# Choosing a transformation for an early stop

**The need.** A solver removes the coupling between a reference level and an excited level by adjusting one amplitude. It may stop at any remaining coupling $\bar H_{10}$ from 0 to 0.1 hartree, and it then reports the reference energy $\bar H_{00}$. Wherever it stops in that range, the reported energy must lie within 0.010 hartree of the exact lower eigenvalue.

The test case is a two-level model with level spacing $\Delta=1$ hartree and original coupling $V=0.4$ hartree. There are three candidates:

- **Pure excitation:** the commutator series ends by itself after two commutators, so nothing is dropped.
- **Full unitary:** excitation and de-excitation are combined in a rotation, with the infinite series summed.
- **Cut unitary:** the same series is stopped after two commutators.

Each solver starts at the black square and moves down its curve. The permitted stopping region is the strip between the two horizontal dashed lines. The error is the horizontal distance from the dotted vertical line.

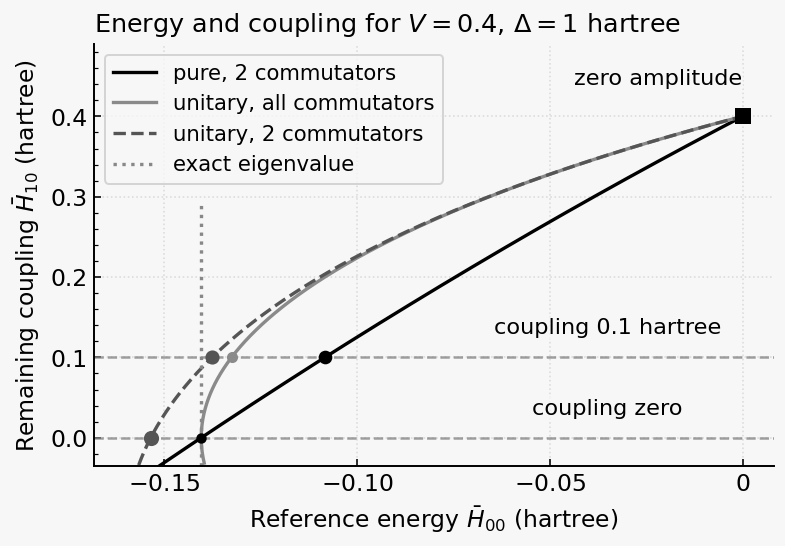

**Test the strip at both edges.** Along the upper edge, compare the distances of the three dots from the dotted line. The black dot misses the tolerance by a wide margin, while both unitary dots pass. Now move to the lower edge. The two solid curves meet on the dotted line, but the dashed curve has overshot to about $-0.153$ hartree, an error of 0.013. Only the full unitary curve stays within tolerance throughout the strip.

**Why the solid curves approach so differently.** Both complete transformations preserve the eigenvalues. For a two-level matrix with lower eigenvalue $E$, this means

$$(\bar H_{00}-E)(\bar H_{11}-E)=\bar H_{01}\bar H_{10},$$

where $\bar H_{11}$ is the transformed excited-level energy and $\bar H_{01}$ is the coupling in the opposite direction. Near decoupling, the second bracket is close to the spacing of the eigenvalues, $\sqrt{\Delta^2+4V^2}=1.28$ hartree. The energy error is therefore roughly the product of the two couplings divided by 1.28 hartree.

A rotation shrinks both couplings together. At the upper edge its error is

$$\frac{0.1^2}{1.28}\approx0.008\ \text{hartree}.$$

Pure excitation removes only $\bar H_{10}$ and leaves $\bar H_{01}=V$ untouched, which gives

$$\frac{0.4\times0.1}{1.28}\approx0.031\ \text{hartree}.$$

One error falls with the square of the remaining coupling, the other almost in proportion to it. That is why the light grey curve meets the zero-coupling line vertically and the black one crosses it at a slant.

**Where each option wins**

| Stopping condition | Best option | Reason |
|---|---|---|
| Coupling driven to zero | Pure excitation | Exact energy from a series that ends |
| Stop always close to 0.1 hartree | Cut unitary | Smallest energy error there, with two commutators |
| Stop anywhere from 0 to 0.1 hartree | Full unitary | Within tolerance over the whole strip |

The second row needs care. Find the coupling at which the dashed curve crosses the dotted line. The energy is right there although the levels are still coupled: the error from stopping early and the error from cutting the series cancel. Below that crossing, further convergence makes the energy worse.

**Choice: the full unitary transformation.** Its largest error in the strip is about 0.008 hartree, leaving a margin of 0.002 hartree. In terms of the stopping rule, the coupling could rise to

$$\sqrt{0.010\times1.28}\approx0.113\ \text{hartree}$$

before the tolerance was used up, so the 0.1 hartree limit may slip by about 13%.

The price is the infinite series. It has a closed sum for two levels, but generally not for many electrons. If the solver can be made to stop below

$$\frac{0.010\times1.28}{0.4}\approx0.032\ \text{hartree},$$

pure excitation also meets the need, and its finite series makes it the simpler choice.